# Temperature width of a DLTS peak

## Result

In deep-level transient spectroscopy (DLTS) with sampling gates at times $t_1$ and $t_2$, a discrete level of constant amplitude gives, in the narrow-gate limit $t_2/t_1\to1$, a peak whose full width at half maximum is

$$\Delta T\approx w\,\theta(T_p),\qquad \theta(T)=\frac{kT^2}{E_{na}+2kT}. \tag{1}$$

Here $w$ = 2.45, $T_p$ is the peak temperature, $E_{na}$ the apparent activation energy and $k$ Boltzmann's constant. The approximation consists in holding $\theta$ constant across the peak.

Raising the rate window at a fixed gate ratio moves the peak to a higher temperature and **broadens** it. The expectation that a higher rate window alone sharpens the peak is wrong, as is the attempt below that supports it.

## Premises and peak shape

The trap is filled before each transient, and the temperature is constant during a transient. The capacitance recovers as $C(t)=C_\infty-\Delta C_0\exp(-e_nt)$, with $\Delta C_0>0$ independent of temperature and of the gates. The electron emission rate is

$$e_n(T)=AT^2\exp\left(-\frac{E_{na}}{kT}\right), \tag{2}$$

with constant positive $A$ and $E_{na}$. Its logarithmic derivative is

$$\frac{d\ln e_n}{dT}=\frac{2}{T}+\frac{E_{na}}{kT^2}=\frac{1}{\theta(T)}. \tag{3}$$

Thus $e_n$ rises monotonically and can be inverted. With $v=E_{na}/2kT$, equation (2) reads $v\exp v=(E_{na}/2k)\sqrt{A/e_n}$, so

$$T(e_n)=\frac{E_{na}/2k}{W_0\left[(E_{na}/2k)\sqrt{A/e_n}\right]}, \tag{4}$$

where $W_0$ is the principal branch of the Lambert function.

The signal is defined to be positive:

$$S=C(t_2)-C(t_1)=\Delta C_0\left[\exp(-e_nt_1)-\exp(-e_nt_2)\right].$$

With $r=t_2/t_1>1$, it has a single maximum, at $e_n=e_0=\ln r/(t_2-t_1)$. The rate $e_0$ is the *rate window*, and $T_p=T(e_0)$. Raising the window alone means shortening both gate times by the same factor.

Put $x=e_n/e_0$. As $r\to1$, $e_0\to1/t_1$ and $S\to\Delta C_0(r-1)\,x\exp(-x)$ to first order in $r-1$. Divided by its maximum, the signal becomes

$$s(x)=x\exp(1-x). \tag{5}$$

The equation $s=1/2$ has the roots $x_-$ = 0.232 and $x_+$ = 2.68. Both satisfy $\ln x-x=-1-\ln2$, so their difference equals the logarithm of their ratio. This defines the coefficient in (1):

$$w=x_+-x_-=\ln\frac{x_+}{x_-}. \tag{6}$$

**Setting.** An electron trap in n-type GaN is modelled by (2) with $E_{na}$ = 0.6 eV. It is assumed that a window $e_a$ = 50 s⁻¹ places the peak at $T_a$ = 330 K, which fixes $A$ = 6.69 × 10⁵ s⁻¹ K⁻². All numerical results below belong to this model. The window is then raised to $e_b$ = 500 s⁻¹, and by (4) the peak moves to $T_b$ = 366.4 K.

## A wrong attempt

The following argument is wrong. It estimates the temperature width as a band of emission rates divided by the slope $de_n/dT$.

**Line 1.** At the window $e_a$, the signal exceeds half height for rates between $x_-e_a$ and $x_+e_a$. This band has the width $\Delta e=we_a$ = 122 s⁻¹.

**Line 2.** The band is a property of the trap, so it keeps the value $we_a$ when the window is raised to $e_b$.

**Line 3.** By (3), the slope at the new peak is $de_n/dT=e_b/\theta(T_b)$.

**Line 4.** The steeper slope carries the emission rate through the band in a shorter temperature interval:

$$\Delta T_{\text{wrong}}=\frac{\Delta e}{de_n/dT}=w\,\frac{e_a}{e_b}\,\theta(T_b)\qquad\text{(wrong)}.$$

The attempt predicts that the peak narrows from 34.9 K to 4.27 K.

## The symptom

The ends of a full width at half maximum must lie at half height. Inserting the temperatures $T_b\pm\Delta T_{\text{wrong}}/2$ into (2) and (5) gives $s$ = 0.993 on the cold side and $s$ = 0.992 on the hot side. The claimed interval covers just the top of the peak.

The discrepancy follows from the wrong formula itself. To first order, (3) places its end points at $\ln x=\pm we_a/2e_b$. As $e_b/e_a$ grows, both approach $x=1$, where the signal is at its maximum.

A check at the original window does not reveal the fault, because for $e_b=e_a$ the wrong formula coincides with (1).

## The faulty line

Line 2 is false. The signal (5) depends on the emission rate through the ratio $e_n/e_0$, so the half-height band is set by the gates. Its edges are $x_-e_0$ and $x_+e_0$, and its width is

$$\Delta e=we_0.$$

At the new window this is 1220 s⁻¹ instead of 122 s⁻¹. The factor $e_b$ that steepens the slope in Line 3 also widens the band, and it cancels in the quotient:

$$\frac{we_b}{e_b/\theta(T_b)}=w\,\theta(T_b).$$

On an axis of $\ln e_n$, a change of window shifts the peak without changing its shape.

## The mended derivation

The half-height temperatures are $T_\pm=T(x_\pm e_0)$, with $T(e_n)$ from (4). Put $y=\ln x$. At fixed $e_0$, equation (3) gives $dT/dy=\theta$, and therefore

$$\Delta T=T(x_+e_0)-T(x_-e_0)=\int_{\ln x_-}^{\ln x_+}\theta\big(T(e_0\exp y)\big)\,dy. \tag{7}$$

By (6), the interval of integration has the length $w$ at every window. Replacing $\theta$ by its value at the peak, $y=0$, gives $\Delta T\approx w\,\theta(T_p)$, which is (1).

The direction of the change follows without that replacement. Since $dT/d\ln e_n=\theta$, differentiating (7) gives

$$\frac{d\,\Delta T}{d\ln e_0}=\theta(T_+)-\theta(T_-).$$

The function $\theta$ increases with temperature:

$$\frac{d\theta}{dT}=\frac{2kT\,(E_{na}+kT)}{(E_{na}+2kT)^2}>0.$$

Because $T_+>T_-$, the width increases strictly with the rate window.

The same conclusion holds at any fixed $r>1$. There $e_nt_1=x\ln r/(r-1)$ and $e_nt_2=r\,e_nt_1$, so the normalised signal is again a function of $x$. Its half-height roots depend on $r$ but not on $e_0$, and (7) applies with those roots.

## Size of the error

The table compares the widths for the model trap in the narrow-gate limit. The wrong formula is referred to $e_a$ in each row.

| Window $e_0$ (s⁻¹) | $T_p$ (K) | Wrong width (K) | Width from (1) (K) | Width from (7) (K) |
|---|---|---|---|---|
| 50 | 330.0 | 34.9 | 34.9 | 34.4 |
| 500 | 366.4 | 4.27 | 42.7 | 41.9 |
| 5000 | 411.2 | 0.531 | 53.1 | 52.1 |

On going from $e_a$ to $e_b$, the attempt predicts a narrowing by 88 %, whereas (7) gives a broadening by 22 %. The predicted change has the wrong sign, and the predicted width is too small by a factor of 9.82. By comparison, holding $\theta$ constant makes (1) exceed (7) by 1.7 % at $e_a$ and by 1.9 % at $e_b$.

The plot below shows the three widths against the rate window for the model trap with $E_{na}$ = 0.6 eV and fixed $A$, in the narrow-gate limit. The width from (7) rises steadily from 34.4 K at $e_a$ = 50 s⁻¹ to 52.1 K at 5000 s⁻¹, and (1) runs just above it. The wrong formula meets (1) only at $e_a$ and falls towards zero as the window is raised.

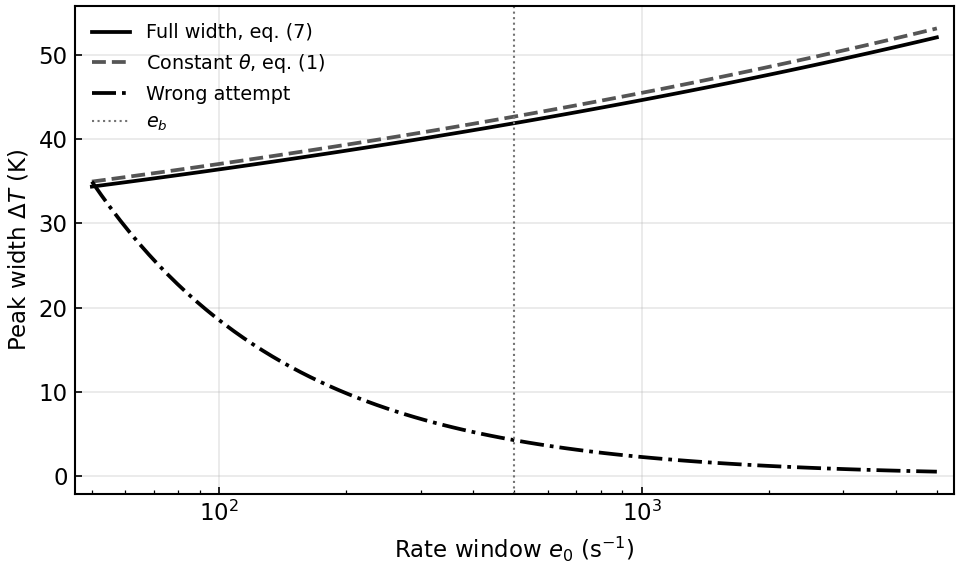

## Consequence for neighbouring peaks

Take two levels with equal amplitudes and equal prefactors $A$, whose activation energies differ by $\delta E>0$. Both peak at $e_n=e_0$. Holding $\ln e_n$ fixed in (2) gives $\delta T/\theta=\delta E/kT_p$ to first order in $\delta E$, where $\delta T$ is the spacing of the peaks. With (1),

$$\frac{\delta T}{\Delta T}\approx\frac{\delta E}{w\,kT_p}.$$

Adopt the convention that two peaks count as separated when their spacing is at least one full width. To this order the condition is

$$\delta E\ge w\,kT_p.$$

The smallest separable energy difference is then 69.6 meV at $e_a$ and 77.2 meV at $e_b$. For such a pair of levels, the higher rate window worsens the resolution.